Growth of the liquid layer in eutectic contact melting: Al against Ge

PROBLEM, CONVENTIONS, RESULT

I place pure Al at x < 0 and pure Ge at x > 0, in contact at x = 0 from time t = 0. The pair is held at 435 °C, which I assume to lie above its eutectic temperature and below both melting points. A flat liquid layer separates the two solids at t > 0. Its width is w(t), with w(0) = 0.

By time t a thickness a of Al and a thickness b of Ge have melted. The Al face is at x = −a, the Ge face at x = b, and w = a + b.

c(x,t) is the atomic fraction of Ge in the liquid. Each face is in local equilibrium with its solid, so c = c1 at the Al face and c = c2 at the Ge face, with 0 < c1 < c2 < 1. The solids stay pure.

All atoms, in solid and liquid, are given the same volume. I count atoms per unit area in multiples of that volume per unit area, so an amount is a length and a flux is a velocity. Melting then changes no volume, both solids stay at rest, and every Ge atom that crosses a fixed plane in the liquid is exchanged for one Al atom. With a constant interdiffusion coefficient D, the Ge flux towards the Al is

j = D ∂c/∂x, (1)

and the liquid obeys

∂c/∂t = D ∂²c/∂x². (2)

I use the abbreviations

Δ = c2 − c1, p = Δ/c1, q = Δ/(1 − c2).

The result to be derived is

w² = 2D (c2 − c1) [1/c1 + 1/(1 − c2)] t = 2D(p + q)t. (3)

It is the quasi-steady law, that is, the leading order for small p and q.

For numbers I use a model of the Al–Ge contact with assumed values c1 = 0.27, c2 = 0.30 and D = 3 × 10⁻⁹ m²/s. They give p = 0.111 and q = 0.0429. The widths and times below belong to this model.

ROUTE 1: FLUX BALANCE AT THE TWO FACES

Step 1, the profile. Quasi-steady diffusion means that I drop ∂c/∂t from (2). Then ∂²c/∂x² = 0, and the face values fix a straight line:

c = c1 + Δ (x + a)/w. (4)

The flux is the same at every x in the liquid:

j = DΔ/w. (5)

Step 2, the Al face. In a time dt a slab da of Al melts. It held no Ge, and it becomes liquid of Ge fraction c1, so it needs an amount c1 da of Ge. The flux delivers j dt. Hence

c1 da/dt = j. (6)

Step 3, the Ge face. A slab db of Ge melts and releases an amount db of Ge. The new liquid there keeps c2 db, and the flux carries the rest away:

(1 − c2) db/dt = j. (7)

Step 4, the width. From (5), (6) and (7),

da/dt = Dp/w, db/dt = Dq/w, (8)

and the sum is

dw/dt = D(p + q)/w. (9)

Multiplying by 2w gives d(w²)/dt = 2D(p + q). With w(0) = 0 this integrates to (3).

Step 5, the share of each solid. The two rates in (8) have the constant ratio p : q, so

a = w p/(p + q) = w (1 − c2)/(1 − Δ),
b = w q/(p + q) = w c1/(1 − Δ). (10)

Step 6, the condition for dropping ∂c/∂t. In the profile (4) a point of fixed c moves with a velocity v between −da/dt and db/dt, and there ∂c/∂t = −v Δ/w. Put back into (2), this term would change the flux across the layer by at most Δ times the larger of da/dt and db/dt. Divided by j = DΔ/w, and with (8), that change is at most the larger of p and q. The quasi-steady step therefore requires p ≪ 1 and q ≪ 1.

Numbers. At t = 1 ms the model layer is w = 0.961 μm wide. It has consumed a = 0.694 μm of Al and b = 0.268 μm of Ge.

If both films are 1 μm thick, the Al film runs out first, because p > q here. Setting a equal to the film thickness h in (10) and using (3) gives

t_end = h² (p + q)/(2D p²), (11)

which is 2.08 ms. The law (3) applies to these films up to that time.

ROUTE 2: SIMILARITY SOLUTION AND A COUNT ACROSS THE CONTACT PLANE

Here I keep ∂c/∂t and use no balance at a moving face. I solve (2) in full, count the atoms that have crossed the original contact plane x = 0, and take the limit of small p and q at the end.

Step 1, the profile. The initial state and the face values contain no length and no time, so I seek a solution that depends on

η = x/(2√(Dt))

alone, with the faces at fixed η:

a = 2α√(Dt), b = 2β√(Dt), α > 0, β > 0. (12)

Equation (2) becomes c″ + 2ηc′ = 0, where primes denote d/dη. Its solution is

c = P + Q erf η. (13)

The face values require

P − Q erf α = c1, P + Q erf β = c2. (14)

Their difference gives Q = Δ/S, with S = erf α + erf β.

Step 2, the amount exchanged. At x = 0 the flux is D ∂c/∂x = Q√(D/(πt)). The Ge that has crossed into x < 0 by time t is its time integral,

N = 2Q√(Dt/π). (15)

Step 3, the count on the Al side. The region x < 0 held no Ge at the start. All its Ge now lies in the liquid between −a and 0, and its amount is N. Dividing by 2√(Dt), I have

∫ from −α to 0 of (P + Q erf η) dη = Q/√π. (16)

The integral of erf from 0 to α is α erf α + (e^(−α²) − 1)/√π. With it, (16) reads

α(P − Q erf α) − Q e^(−α²)/√π + Q/√π = Q/√π.

The last terms cancel, and the bracket is c1 by (14):

c1 α = Q e^(−α²)/√π. (17)

Step 4, the count on the Ge side. The region x > 0 held no Al at the start. Exchange is one for one, so it now holds an amount N of Al, all of it in the liquid between 0 and b:

∫ from 0 to β of (1 − P − Q erf η) dη = Q/√π. (18)

The same integral turns this into β(1 − P − Q erf β) = Q e^(−β²)/√π, and with (14)

(1 − c2) β = Q e^(−β²)/√π. (19)

Step 5, the equations for the faces. With Q = Δ/S, (17) and (19) become

√π α e^(α²) S = p, √π β e^(β²) S = q. (20)

They have one solution. For a prescribed S they fix α and β, and both fall as S rises. So erf α + erf β falls from 2 towards 0 as S rises from 0, and it equals S at one value.

Step 6, the limit. Since S > erf α and e^(α²) > 1, the first equation gives √π α erf α < p. So α goes to zero with p, and in the same way β goes to zero with q. To leading order e^(α²) = e^(β²) = 1 and S = 2(α + β)/√π, and (20) becomes

2α(α + β) = p, 2β(α + β) = q. (21)

The sum is 2(α + β)² = p + q. From (12), w² = 4(α + β)² Dt, hence

w² = 2D(p + q)t,

which is (3) again.

Step 7, the next order. I write m = α² − αβ + β², so that α³ + β³ = (α + β)m. The series of the exponential and of the error function give

α e^(α²) + β e^(β²) = (α + β)(1 + m + …),
S = (2/√π)(α + β)(1 − m/3 + …).

The sum of the two equations in (20) is then

2(α + β)² (1 + 2m/3 + …) = p + q. (22)

From (21), α = p/√(2(p + q)) and β = q/√(2(p + q)) to leading order, so m = (p² − pq + q²)/(2(p + q)). Therefore

w² = 2D(p + q)t [1 − (p² − pq + q²)/(3(p + q)) + …]. (23)

The correction is negative, because p² − pq + q² = (p − q)² + pq > 0. For small p and q the quasi-steady law thus gives a layer that is slightly too wide.

Numbers. To solve (20) I set ρ = β/α. The ratio of the two equations gives

α² = ln(ρp/q)/(1 − ρ²), (24)

and the first equation of (20) then fixes ρ. For the model values I find ρ = 0.3984, α = 0.1965 and β = 0.07828. At t = 1 ms the full solution has w = 0.9517 μm, against 0.9612 μm from (3). The quasi-steady width is too large by 0.99 percent.

The plot below shows by how much the quasi-steady width (3) exceeds the full width from (20) as c2 varies, with c1 held at 0.27; D and t cancel in this comparison. The excess grows with c2. The next-order estimate from (23) follows it closely at small Δ and overestimates it at large Δ.

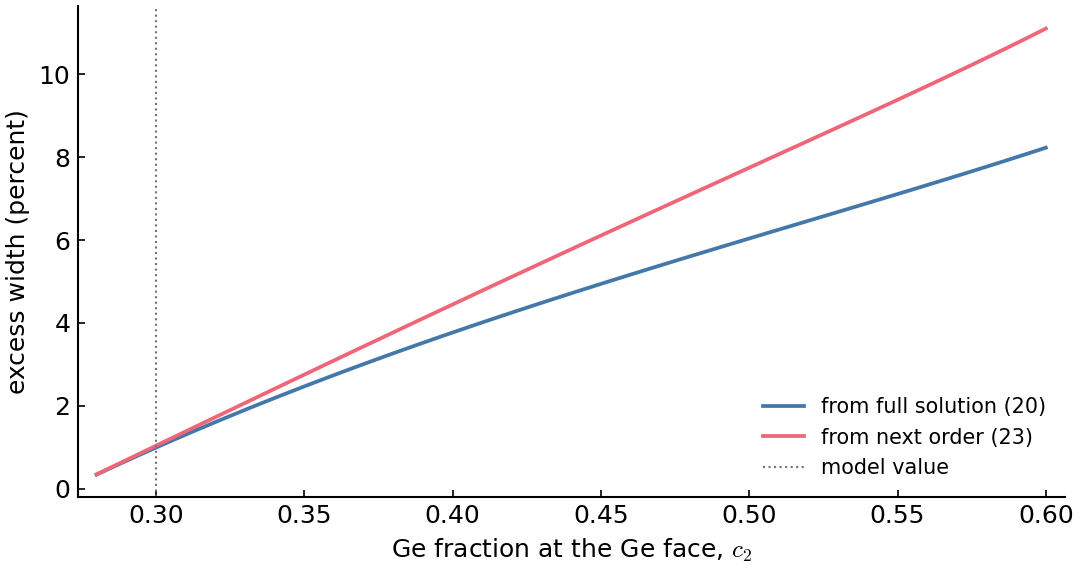

WHAT EACH ROUTE ASSUMES

Both routes assume:

– flat faces, a uniform temperature and no convection in the liquid;
– pure solids with no diffusion inside them;
– equal atomic volumes in both solids and in the liquid;
– local equilibrium at the faces, so that the supply of atoms by diffusion sets the rate;
– a D that does not depend on c.

Route 1 further assumes that the liquid profile is straight at every instant. This drops the storage of Ge in the liquid, and the loss can be seen in the atom count. By (10) the melted Ge makes up a fraction b/w = c1/(1 − Δ) of the layer, while the straight profile holds the mean fraction (c1 + c2)/2. The difference is

b/w − (c1 + c2)/2 = Δ [c1/(1 − Δ) − 1/2]. (25)

In the model the two fractions are 0.278 and 0.285. The mismatch vanishes with Δ, in line with the condition of small p and q.

In return, Route 1 needs neither zero initial width nor constant coefficients. If the layer starts with width w0 and a straight profile, and if D, c1 and c2 drift slowly enough for the profile to stay straight, (9) integrates to

w² = w0² + 2 ∫ D(p + q) dt. (26)

Route 2 does not assume a straight profile, and it conserves every atom at any p and q. As written, it takes zero initial width and constant D, c1 and c2, which allow a solution in η alone. Small p and q enter at its last stage, where (20) is reduced to (21). Without that reduction, (20) gives the width for the full diffusion equation under the shared premises.